\section*{Attenuation length of a solid from $f_2$}

\textbf{Student:} I have a ruthenium capping layer of thickness 2.5 nm on a mirror for 6.7 nm light. I want to know how far the light gets in the metal. I am told that
\begin{equation}
\sigma = 2 r_e\lambda f_2 ,\qquad
L=\frac{1}{n_a\sigma}=\frac{\lambda}{4\pi\beta},
\label{eq:claim}
\end{equation}
and I don't see why a number belonging to one atom should fix a property of a solid.

\textbf{Lecturer:} Then let us derive it twice, once from a wave in the solid and once from the work done on one atom. For numbers I shall take a model metal cap with an assumed density $n_a=$ 70 atoms per nm$^3$ and assumed scattering factors $f_1=$ 15 and $f_2=$ 5. The resulting numbers belong to this model, not to ruthenium.

\subsection*{Conventions and the meaning of $f_2$}

\textbf{Student:} What are the symbols, before anything is derived?

\textbf{Lecturer:} We use SI units and the time factor $e^{-i\omega t}$. The vacuum wavelength is $\lambda$, and $k=2\pi/\lambda=\omega/c$. The refractive index is $n=1-\delta+i\beta$. The length $L$ is the distance along the beam over which the intensity falls to $1/e$. With elementary charge $e$ and electron mass $m$, the classical electron radius is
\begin{equation}
r_e=\frac{e^2}{4\pi\varepsilon_0 m c^2}.
\end{equation}

\textbf{Student:} And $f_2$?

\textbf{Lecturer:} It compares the atom with a free electron. For a free electron, $m\ddot x=-eE$ gives $x=eE/(m\omega^2)$, so its dipole moment is $-ex=-e^2E/(m\omega^2)$. The atom's dipole moment is written as that value times a complex factor:
\begin{equation}
p=-\frac{e^2}{m\omega^2}\,(f_1-if_2)\,E
=-\frac{\varepsilon_0 r_e\lambda^2}{\pi}\,(f_1-if_2)\,E .
\label{eq:dipole}
\end{equation}
The second form follows from $e^2/m=4\pi\varepsilon_0c^2r_e$ and $\omega=2\pi c/\lambda$.

\textbf{Student:} Why the minus sign in front of $if_2$? I could have chosen a plus.

\textbf{Lecturer:} With $e^{-i\omega t}$, the minus makes a positive $f_2$ describe loss. Both derivations will show this. With the time factor $e^{+i\omega t}$ you would take the complex conjugate of (\ref{eq:dipole}), and the sign would be a plus.

\subsection*{First derivation: a wave in the solid}

\textbf{Lecturer:} Treat the solid as a uniform, nonmagnetic medium in which each atom feels the mean field $E$. Its polarization is $P=n_ap$. For a transverse plane wave along $z$, Maxwell's equations give
\begin{equation}
\frac{d^2E}{dz^2}+k^2E+\frac{k^2}{\varepsilon_0}P=0 .
\end{equation}
Insert $E=E_0e^{inkz}$. The second derivative brings down $-n^2k^2$, so
\begin{equation}
n^2=1+\frac{P}{\varepsilon_0E}
=1-\frac{r_e\lambda^2n_a}{\pi}(f_1-if_2).
\label{eq:nsq}
\end{equation}

\textbf{Student:} That is $n^2$, and I need $\beta$.

\textbf{Lecturer:} Square the index:
\begin{equation}
(1-\delta+i\beta)^2=(1-\delta)^2-\beta^2+2i(1-\delta)\beta .
\end{equation}
Comparing imaginary parts with (\ref{eq:nsq}) gives
\begin{equation}
\beta=\frac{r_e\lambda^2n_af_2}{2\pi(1-\delta)} .
\label{eq:betafull}
\end{equation}
To first order in $r_e\lambda^2n_a$, with $f_1$ and $f_2$ held fixed, the factor $1-\delta$ is replaced by 1:
\begin{equation}
\beta=\frac{r_e\lambda^2n_af_2}{2\pi}.
\label{eq:beta}
\end{equation}

\textbf{Student:} The field then falls as $e^{-\beta kz}$. So the length is $1/(\beta k)=\lambda/(2\pi\beta)$, twice what you claim.

\textbf{Lecturer:} That is the length for the amplitude. Faraday's law gives the magnetic field $H=nE/(\mu_0c)$, so the time-averaged flux is
\begin{equation}
I=\tfrac12\,\mathrm{Re}(EH^*)=\tfrac12\varepsilon_0c\,(1-\delta)|E|^2
\propto e^{-2\beta kz}=e^{-4\pi\beta z/\lambda}.
\label{eq:flux}
\end{equation}
The square supplies the missing 2. The exponent reaches $-1$ at
\begin{equation}
L=\frac{\lambda}{4\pi\beta}=\frac{1}{2r_e\lambda n_af_2},
\label{eq:first}
\end{equation}
where the last step uses (\ref{eq:beta}). No cross-section has entered so far.

\subsection*{Second derivation: work on one atom}

\textbf{Student:} Can I get the same length if I refuse to speak of a refractive index?

\textbf{Lecturer:} Yes. Put one atom in a vacuum wave with real field $E_0\cos\omega t$. The real part of (\ref{eq:dipole}) is
\begin{equation}
p(t)=-A\,(f_1\cos\omega t-f_2\sin\omega t),\qquad
A=\frac{\varepsilon_0r_e\lambda^2E_0}{\pi}.
\end{equation}
The field does work on the atom at the rate
\begin{equation}
E\,\frac{dp}{dt}=E_0A\,\omega\cos\omega t\,
(f_1\sin\omega t+f_2\cos\omega t).
\end{equation}

\textbf{Student:} Both $f_1$ and $f_2$ appear there. Why should $f_1$ drop out of the absorption?

\textbf{Lecturer:} Average over a period. The product $\cos\omega t\sin\omega t$ averages to zero and $\cos^2\omega t$ averages to $1/2$. The mean power is therefore
\begin{equation}
W=\tfrac12E_0A\,\omega f_2
=\frac{\varepsilon_0r_e\lambda^2\omega f_2E_0^2}{2\pi}.
\end{equation}
The part of the dipole in phase with the field takes in energy during one quarter period and returns it during the next. The part described by $f_2$, for positive $f_2$, draws energy from the field at a rate proportional to $\cos^2\omega t$, which is never negative, so it returns none to the field during the cycle. A cross-section is power divided by incident intensity, here $I=\tfrac12\varepsilon_0cE_0^2$:
\begin{equation}
\sigma=\frac{W}{I}=\frac{r_e\lambda^2\omega f_2}{\pi c}
=2r_e\lambda f_2 .
\label{eq:sigma}
\end{equation}

\textbf{Student:} That is one atom. In a solid, the atoms at the back of a slice stand in weaker light than those at the front.

\textbf{Lecturer:} Take a slice of area $S$ and thickness $h$. It holds $n_aSh$ atoms. If all of them saw the front intensity $I$, they would remove the power $n_aSh\,\sigma I$. The intensity changes across the slice by an amount proportional to $h$, so your objection alters the removed power at order $h^2$. Divide the power balance by $Sh$ and let $h$ go to zero. The correction vanishes, leaving
\begin{equation}
\frac{dI}{dz}=-n_a\sigma I,\qquad I(z)=I(0)\,e^{-n_a\sigma z}.
\end{equation}
Hence
\begin{equation}
L=\frac{1}{n_a\sigma}=\frac{1}{2r_e\lambda n_af_2},
\label{eq:second}
\end{equation}
which agrees with (\ref{eq:first}). Together the two derivations prove (\ref{eq:claim}).

\subsection*{Objections}

\textbf{Student:} But the two forms contradict each other. In $\lambda/(4\pi\beta)$ the length grows with wavelength, and in $1/(2r_e\lambda n_af_2)$ it shrinks.

\textbf{Lecturer:} You are holding different things fixed. At fixed $n_a$ and $f_2$, equation (\ref{eq:beta}) makes $\beta$ proportional to $\lambda^2$. Then $\lambda/\beta$ is proportional to $1/\lambda$, as in the second form.

\textbf{Student:} In the first derivation you also threw away $1-\delta$. Had you kept it, would the two methods have parted company?

\textbf{Lecturer:} No, provided you keep it in both. Equation (\ref{eq:betafull}) turns the wave result into
\begin{equation}
L'=\frac{\lambda}{4\pi\beta}=\frac{1-\delta}{2r_e\lambda n_af_2}.
\label{eq:corrected}
\end{equation}
In the second method, place the atom in the medium instead of in vacuum. For the same field amplitude the work is unchanged, but by (\ref{eq:flux}) the flux carries the factor $1-\delta$. The cross-section becomes $2r_e\lambda f_2/(1-\delta)$, and its inverse times $1/n_a$ is again (\ref{eq:corrected}). For the model cap, the square root of (\ref{eq:nsq}) gives $\delta=$ 0.0213, so the correction shortens the length by 2.13 \%.

\textbf{Student:} One more. The driven dipole also radiates. Is all the work $W$ really absorption?

\textbf{Lecturer:} Part of it leaves again as scattered light. For an isolated atom, the dipole radiation formula gives the power $\omega^4|p|^2/(12\pi\varepsilon_0c^3)$. Insert (\ref{eq:dipole}) and divide by the incident intensity:
\begin{equation}
\sigma_s=\frac{8\pi}{3}r_e^2\,(f_1^2+f_2^2),\qquad
\frac{\sigma_s}{\sigma}=\frac{4\pi r_e}{3\lambda}\,
\frac{f_1^2+f_2^2}{f_2}.
\end{equation}
For an isolated atom of the model this share is 88.1 parts per million. Calling $\sigma$ the photoabsorption cross-section means dropping that share.

\subsection*{The cap in numbers}

\textbf{Student:} Then give me the length.

\textbf{Lecturer:} For the model cap, (\ref{eq:sigma}) gives $\sigma=$ 0.0189 \AA$^2$ per atom, and (\ref{eq:second}) gives $L=$ 75.7 nm. From (\ref{eq:beta}), $\beta=$ 0.00705, and $\lambda/(4\pi\beta)$ returns the same length.

\textbf{Student:} The cap is much thinner than that, so may I forget it?

\textbf{Lecturer:} Count the passages first. At normal incidence, light reflected by the mirror beneath crosses the cap on the way in and on the way out. Leaving out reflection at the cap's faces and interference, the absorbed fraction is $1-e^{-d/L}$ for one crossing of thickness $d$ and $1-e^{-2d/L}$ for two. In the model these are 3.25 \% and 6.39 \%. Whether you may forget the second figure depends on the loss you can tolerate.

The absorbed fraction is plotted against the cap thickness $d$ for one and two crossings, with $\lambda=$ 6.7 nm, $n_a=$ 70 atoms per nm$^3$ and $f_2=$ 5 held fixed. Both curves rise almost in proportion to $d$, and the one for two crossings stays a little below twice the other. The vertical line marks your cap, and from the upper curve you can read how thick a cap may be for the loss you allow.

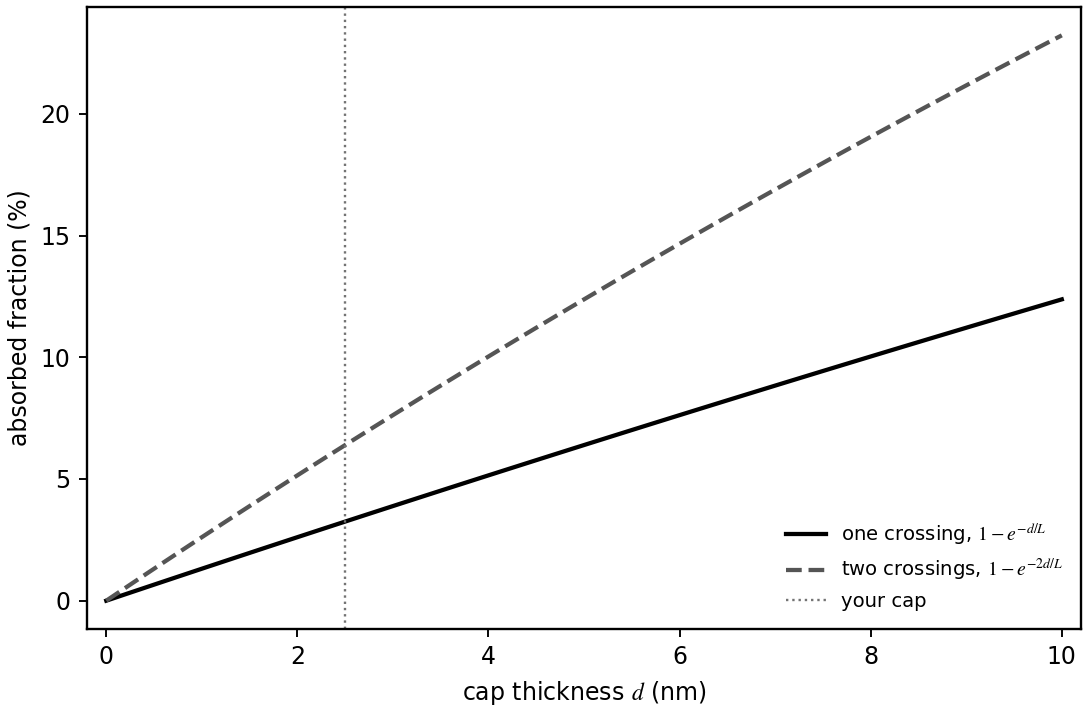

\subsection*{What each route assumes}

\textbf{Student:} If both routes start from (\ref{eq:dipole}), how independent are they?

\textbf{Lecturer:} They share a description of the atom: a linear, isotropic dipole response, with the same field acting across the whole atom. They differ in how they get from the atom to the length.

\begin{itemize}
\item \textbf{The wave route} assumes a uniform, nonmagnetic medium, a plane wave, and a mean field that equals the field acting on each atom. Its short form (\ref{eq:first}) also keeps the first order in $r_e\lambda^2n_a$. It needs no cross-section and no energy balance for an atom.
\item \textbf{The work route} assumes that each atom responds to the beam as it would to a vacuum wave of the same intensity, that the powers removed by different atoms add, and that removed light does not rejoin the beam. Naming the removed power absorption also drops the reradiated share. It needs no refractive index and no wave equation for the solid.
\end{itemize}

\textbf{Student:} So the atom fixes $\sigma$, and the solid enters through $n_a$.

\textbf{Lecturer:} Under those assumptions, yes. At fixed $\lambda$ and $f_2$, doubling the number of atoms per volume halves $L$, while the number of atoms per unit area in one attenuation length, $n_aL=1/\sigma$, stays the same.